# N₂ on Ru: how vibrational damping responds to coupling, temperature, mass and well shape

## Model and question

An N₂ molecule, treated as a point of mass $M$, vibrates along the normal $x$ of a Ru surface in the Morse well $V=D(1-e^{-ax})^2$. With $\omega_0=a\sqrt{2D/M}$ and $K=1/\chi=4D/\hbar\omega_0$, the bound levels are

$$E_n=\hbar\omega_0\left[(n+\tfrac12)-\chi(n+\tfrac12)^2\right].$$

The model keeps the four levels $n=0,\dots,3$; $H$ and $x$ denote the operators restricted to them. The surface is a bath of harmonic modes at temperature $T$. It couples through $\lambda\,x\otimes B$, where $\lambda$ is dimensionless and the force $B$ is linear in the mode coordinates.

Baseline: $M$ = 28 amu and $T$ = 300 K. The assumed model parameters are $D$ = 0.5 eV, $\hbar\omega_0$ = 40 meV and a friction rate $\kappa$ = 10 ns⁻¹, defined below. All results belong to this model.

**Question.** Find the sign and size of the effect on the vibrational rates, first by reasoning and then by calculation, when

1. $\lambda$ is doubled;
2. $T$ is raised to 600 K;
3. ¹⁴N₂ is replaced by ¹⁵N₂, of mass 30 amu;
4. $D$ is halved at fixed $\omega_0$;
5. the anharmonicity is removed.

## The weak-coupling generator

Take $H_{\rm tot}=H+H_B+\lambda\sum_\alpha A_\alpha\otimes B_\alpha$ with Hermitian $A_\alpha$, $B_\alpha$. Premises:

- $H$ has finitely many levels.
- The initial state is a product of a system state and the thermal state of the harmonic bath.
- The $B_\alpha$ are linear in the bath modes, so their means vanish.
- The correlations $C_{\alpha\beta}(t)=\langle B_\alpha(t)B_\beta(0)\rangle$ obey $\int(1+|t|)\,|C_{\alpha\beta}|\,dt<\infty$.

Split each coupling operator by Bohr frequency, using the eigenprojectors $\Pi(E)$ of $H$:

$$A_\alpha(\omega)=\sum_{E'-E=\hbar\omega}\Pi(E)A_\alpha\Pi(E'),\qquad [H,A_\alpha(\omega)]=-\hbar\omega A_\alpha(\omega).$$

Positive $\omega$ means energy given to the bath. In the interaction picture $A_\alpha(\omega)$ carries the factor $e^{-i\omega t}$. Define

$$G_{\alpha\beta}(\omega)=\frac1{\hbar^2}\int_0^\infty e^{i\omega t}C_{\alpha\beta}(t)\,dt=\tfrac12\gamma_{\alpha\beta}(\omega)+iS_{\alpha\beta}(\omega),$$

with Hermitian matrices $\gamma$ and $S$. Since $C_{\alpha\beta}(t)^*=C_{\beta\alpha}(-t)$, $\gamma$ is the same integral taken over the whole time axis.

Hold $\tau=\lambda^2t$ fixed and let $\lambda\to0$. The memory integral of second-order perturbation theory then extends to infinity, and the interaction-picture state obeys

$$\frac{d\rho}{d\tau}=\sum_{\omega,\omega'}\sum_{\alpha\beta}e^{i(\omega'-\omega)\tau/\lambda^2}G_{\alpha\beta}(\omega)\left[A_\beta(\omega)\rho A_\alpha^\dagger(\omega')-A_\alpha^\dagger(\omega')A_\beta(\omega)\rho\right]+\text{h.c.}$$

Here $A_\alpha^\dagger(\omega)$ is the adjoint of $A_\alpha(\omega)$. For $\omega'\ne\omega$ the phase averages out:

$$\left|\int_0^\tau e^{i(\omega'-\omega)s/\lambda^2}ds\right|\le\frac{2\lambda^2}{|\omega'-\omega|}\to0. \tag{1}$$

Dropping these terms is the secular approximation. By Davies' theorem, under the premises above, the reduced state converges on bounded intervals of $\tau$ to the solution of what remains:

$$\frac{d\rho}{d\tau}=-\frac i\hbar[H_{LS},\rho]+\sum_{\omega,\alpha\beta}\gamma_{\alpha\beta}(\omega)\left[A_\beta(\omega)\rho A_\alpha^\dagger(\omega)-\tfrac12\{A_\alpha^\dagger(\omega)A_\beta(\omega),\rho\}\right], \tag{2}$$

$$H_{LS}=\hbar\sum_{\omega,\alpha\beta}S_{\alpha\beta}(\omega)A_\alpha^\dagger(\omega)A_\beta(\omega).$$

Three properties follow.

- **Positivity.** For any complex vector $v$, $\sum v_\alpha^*C_{\alpha\beta}(t)v_\beta$ is a stationary autocorrelation, hence a positive-definite function. By Bochner's theorem its Fourier transform is non-negative. So $\gamma(\omega)\ge0$ as a matrix, and (2) has Lindblad form.
- **Lamb shift.** $A_\alpha^\dagger(\omega)A_\beta(\omega)$ lowers and raises the energy by the same amount, so $[H_{LS},H]=0$.
- **Covariance.** Free evolution multiplies $A_\beta(\omega)$ and $A_\alpha^\dagger(\omega)$ by opposite phases, so the dissipator commutes with it. Elements of $\rho$ with different Bohr frequencies do not mix.

At finite $\lambda$ we adopt (2), with $\tau=\lambda^2t$, as the equation of motion.

## Rates of the Morse model

There is one coupling operator, $A=x$. Assume the Ohmic spectrum

$$\gamma(\omega)=\frac{2\eta\omega}{\hbar}\,\frac{g(\omega)}{1-e^{-\hbar\omega/k_BT}},\qquad \kappa=\frac{\lambda^2\eta}{M}.$$

The constant $\eta$ belongs to the bath and is independent of $T$, $M$ and the well. The cutoff $g\ge0$ is smooth and even, equals 1 over all Bohr frequencies used, and vanishes beyond a finite frequency. Then $C(t)$ decays faster than any power, as the premises require.

For $0<\chi\le1/10$ the positive Bohr frequencies $\omega_{mn}=(E_m-E_n)/\hbar$ are, in units of $\omega_0$ and in ascending order,

$$1-6\chi,\quad 1-4\chi,\quad 1-2\chi,\quad 2-10\chi,\quad 2-6\chi,\quad 3-12\chi.$$

They are distinct, with smallest spacing $\delta=2\chi\omega_0$. At baseline $\chi$ = 0.020, and the ratio of rate to spacing that enters through (1) is $\kappa/\delta$ = 0.0041.

Each $A(\omega)$ with $\omega\ne0$ is therefore a single transition, $A(\omega_{mn})=x_{nm}|n\rangle\langle m|$, while $A(0)=\sum_nx_{nn}|n\rangle\langle n|$. The populations $p_n$ obey a rate equation with $W_{m\to n}=\lambda^2\gamma(\omega_{mn})|x_{mn}|^2$. For $m>n$,

$$W_{m\to n}=\kappa f_{mn}(\bar n_{mn}+1),\qquad W_{n\to m}=\kappa f_{mn}\bar n_{mn}, \tag{3}$$

where $\bar n_{mn}=1/(e^{\hbar\omega_{mn}/k_BT}-1)$ and $f_{mn}=2M\omega_{mn}|x_{mn}|^2/\hbar$. These rates satisfy detailed balance, so the stationary ratio is $p_1/p_0=e^{-\hbar\omega_{10}/k_BT}$. Write $W_\downarrow=W_{1\to0}$ and $W_\uparrow=W_{0\to1}$.

With $z=Ke^{-ax}$, the Morse eigenfunctions are $\psi_n\propto z^{(K-2n-1)/2}e^{-z/2}L_n^{(K-2n-1)}(z)$, where $L$ is an associated Laguerre polynomial. Their integrals give

$$f_{mn}=\frac{m!}{n!}\,\frac{(K-2n-1)(K-2m-1)}{(m-n)(K-1-m-n)\prod_{j=n+1}^{m}(K-j)},$$

$$a(x_{11}-x_{00})=\frac2{K-2}+\frac1{K-3}.$$

In particular $f_{10}=(K-3)/(K-2)$ and $f_{20}=(K-5)/[(K-2)(K-3)]$.

By covariance the coherence $\rho_{10}$ evolves by itself. $H_{LS}$ is diagonal and shifts its frequency, and the dissipator damps it at the rate

$$\Gamma=\tfrac12\sum_{m\ne0}W_{0\to m}+\tfrac12\sum_{m\ne1}W_{1\to m}+\Gamma_\varphi. \tag{4}$$

The pure dephasing $\Gamma_\varphi$ comes from $A(0)$. With $\gamma(0)=2\eta k_BT/\hbar^2$, $a^2=2M\omega_0/\hbar K$ and $u=\hbar\omega_0/k_BT$,

$$\Gamma_\varphi=\tfrac12\lambda^2\gamma(0)(x_{11}-x_{00})^2=\frac{\kappa K}{2u}\left(\frac2{K-2}+\frac1{K-3}\right)^2. \tag{5}$$

The reasoning below uses the small-$\chi$ forms, with $\bar n=1/(e^u-1)$:

$$f_{10}\simeq1-\chi,\quad f_{21}\simeq2,\quad f_{20}\simeq\chi,\quad \Gamma_\varphi\simeq\frac{9\kappa\chi}{2u},\quad \Gamma\simeq\Gamma_0=\frac\kappa2(1+4\bar n).$$

The calculations use (3)–(5) in full.

## Change 1: coupling doubled

*Reasoning.* Equation (2) contains $\lambda$ through $\tau$ alone. Every rate and every Lamb shift is multiplied by 4. The stationary state is unchanged, because the rescaling of time leaves a zero of the generator a zero.

*Calculation.* $W_\downarrow$ rises from 12.7 to 50.6 ns⁻¹, and $\Gamma$ from 11.5 to 45.9 ns⁻¹. The ratio $p_1/p_0$ stays at 0.226. The spacing $\delta$ is fixed, so $\kappa/\delta$ rises to 0.016.

## Change 2: hotter surface

*Reasoning.* Every $\bar n_{mn}$ grows with $T$, and $\Gamma_\varphi\propto T$, so all rates rise. The difference $W_\downarrow-W_\uparrow=\kappa f_{10}$ contains no $T$, so these two rates gain the same amount.

As a function of $s=k_BT/\hbar\omega_{10}$, $\bar n_{10}$ has the slope $[2s\sinh(1/2s)]^{-2}<1$. The gain is therefore below $\kappa f_{10}k_B\Delta T/\hbar\omega_{10}$ = 6.59 ns⁻¹. From $\Gamma_0$, expect $\Gamma$ to grow by a factor 2.1.

*Calculation.* Both rates gain 6.02 ns⁻¹. This is a factor 1.48 for $W_\downarrow$ and 3.10 for $W_\uparrow$. The coherence decay rate $\Gamma$ grows by a factor 2.13.

## Change 3: heavier isotope

*Reasoning.* Keep $D$, $a$ and the bath fixed. Then $\kappa\propto1/M$, $\omega_0\propto M^{-1/2}$ and $K\propto M^{1/2}$. Two effects compete: the friction rate falls, while the smaller quantum raises the thermal occupation.

Use $d\ln(\bar n+1)/du=-\bar n$ and $d\ln\bar n/du=-(\bar n+1)$. For $\chi\to0$,

$$\frac{d\ln W_\downarrow}{d\ln M}=-1+\frac{u\bar n}2,\qquad \frac{d\ln W_\uparrow}{d\ln M}=-1+\frac{u(\bar n+1)}2.$$

Since $0<u\bar n<1$, the first exponent lies between $-1$ and $-1/2$: relaxation slows at every temperature. At baseline the exponent is −0.791, which predicts a change of -5.3 %.

The product $u(\bar n+1)=u/(1-e^{-u})$ increases from 1 without bound. The second exponent thus changes sign once, at $u$ = 1.59, or $T$ = 291 K. Excitation should become faster on a colder surface and slower on a hotter one. The exponent predicts 9.7 % at 100 K and -1.9 % at 600 K.

*Calculation.* At baseline $W_\downarrow$ changes by -5.2 % and $W_\uparrow$ by -0.5 %. The change of $W_\uparrow$ is 8.2 % at 100 K and -2.1 % at 600 K, with the predicted signs. With the anharmonicity and the finite mass step included, the two isotopes have equal $W_\uparrow$ at 261 K.

## Change 4: shallower well

*Reasoning.* Halving $D$ at fixed $\omega_0$ and $M$ doubles $\chi$ and leaves $\kappa$ and $u$ unchanged. The overtone rate $W_{2\to0}$ and the pure dephasing $\Gamma_\varphi$ are of first order in $\chi$, so both should about double.

The fundamental loses strength, $f_{10}\simeq1-\chi$, but gains occupation, because $\omega_{10}=\omega_0(1-2\chi)$ falls. At $\chi\to0$,

$$\frac{d\ln W_\downarrow}{d\chi}=-1+2u\bar n,\qquad \frac{d\ln W_\uparrow}{d\chi}=-1+2u(\bar n+1).$$

The second slope exceeds 1, so excitation speeds up, by an estimated 5.9 %. The first slope is −0.16 at baseline and 0.33 at 600 K. It predicts changes of $W_\downarrow$ of opposite sign: -0.33 % and 0.65 %.

*Calculation.* $W_{2\to0}$ grows by a factor 2.01 and $\Gamma_\varphi$ by a factor 2.21. $W_\uparrow$ rises by 5.9 %. $W_\downarrow$ changes by -0.45 % at baseline and by 0.56 % at 600 K.

## Changes 1–4 side by side

Rates are in ns⁻¹.

| Case | $W_\downarrow$ | $W_\uparrow$ | $W_{2\to0}$ | $\Gamma_\varphi$ | $\Gamma$ | $p_1/p_0$ |
|---|---|---|---|---|---|---|
| Baseline | 12.7 | 2.87 | 0.211 | 0.640 | 11.5 | 0.226 |
| $\lambda$ doubled | 50.6 | 11.5 | 0.844 | 2.56 | 45.9 | 0.226 |
| 600 K | 18.7 | 8.89 | 0.260 | 1.28 | 24.4 | 0.476 |
| ¹⁵N₂ | 12.0 | 2.85 | 0.191 | 0.595 | 11.1 | 0.238 |
| $D$ halved | 12.6 | 3.04 | 0.423 | 1.42 | 12.7 | 0.241 |

## Change 5: anharmonicity removed

*Reasoning.* Let $D\to\infty$ at fixed $\omega_0$. For $0<\chi\le1/10$ the Bohr frequencies stay distinct, and the 1–0 component of $\langle x\rangle$ decays at $\Gamma\to\Gamma_0$. This limit involves the levels 0, 1 and 2 alone, so keeping more levels does not alter it.

At $\chi=0$ all adjacent transitions share one frequency. Terms that (1) removed now have $\omega'=\omega$ and survive. They pass coherence between neighbouring pairs of levels.

In a harmonic well the equation for $\langle x\rangle$ is linear and the thermal force has zero mean, so the damping cannot depend on $T$. It should equal the zero-temperature value of $\Gamma_0$, namely $\kappa/2$. Expect the decay rate to fall by the factor $1/(1+4\bar n)$ = 0.48.

*Calculation.* For this change apply (2) to the full harmonic ladder, with $x=x_0(b+b^\dagger)$, $x_0^2=\hbar/2M\omega_0$ and $[b,b^\dagger]=1$. Then $A(\omega_0)=x_0b$ and $A(-\omega_0)=x_0b^\dagger$, with rates $r_\downarrow=\kappa(\bar n+1)$ and $r_\uparrow=\kappa\bar n$.

$H_{LS}$ is a multiple of $b^\dagger b$ plus a constant, so it rotates all $c_n=\rho_{n+1,n}$ at the same frequency. In the frame that removes this rotation,

$$\dot c_n=-\tfrac12\left[(2n+1)r_\downarrow+(2n+3)r_\uparrow\right]c_n+r_\downarrow\sqrt{(n+1)(n+2)}\,c_{n+1}+r_\uparrow\sqrt{n(n+1)}\,c_{n-1}.$$

For $n=0$ the first term is $-\Gamma_0c_0$. The other two terms are the transfer. In the time derivative of $\langle b\rangle=\sum_n\sqrt{n+1}\,c_n$, the coefficient of $\sqrt{n+1}\,c_n$ is

$$-\tfrac12\left[(2n+1)r_\downarrow+(2n+3)r_\uparrow\right]+nr_\downarrow+(n+2)r_\uparrow=-\tfrac12(r_\downarrow-r_\uparrow)=-\frac\kappa2.$$

The oscillation of $\langle x\rangle$ therefore decays at $\kappa/2$ = 5 ns⁻¹ at every temperature. Relative to the Morse rate $\Gamma$, this is a factor 0.44 at baseline and 0.20 at 600 K.

For $T>0$ the two limits do not commute. Taking $\lambda\to0$ first and then $\chi\to0$ gives $\kappa(1+4\bar n)/2$, while the opposite order gives $\kappa/2$. The bound $2\lambda^2/\delta$ from (1), which removes the transfer terms in the first order of limits, diverges as $\chi\to0$ at fixed $\lambda$.

The Morse rate $\Gamma$ is compared with these two limits as a function of $T$, for $D$ = 0.5 eV and for half that depth, at fixed $\hbar\omega_0$ = 40 meV and $\kappa$ = 10 ns⁻¹. On a cold surface all four curves lie close to $\kappa/2$. As $T$ rises the harmonic rate stays there, while the Morse rates climb with $\Gamma_0=\kappa(1+4\bar n)/2$ and exceed it, by more for the shallower well.

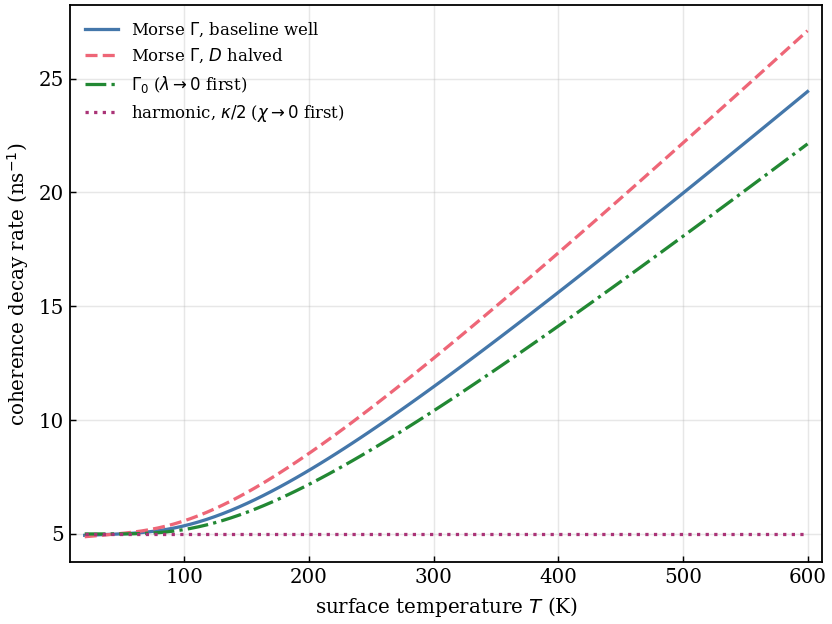

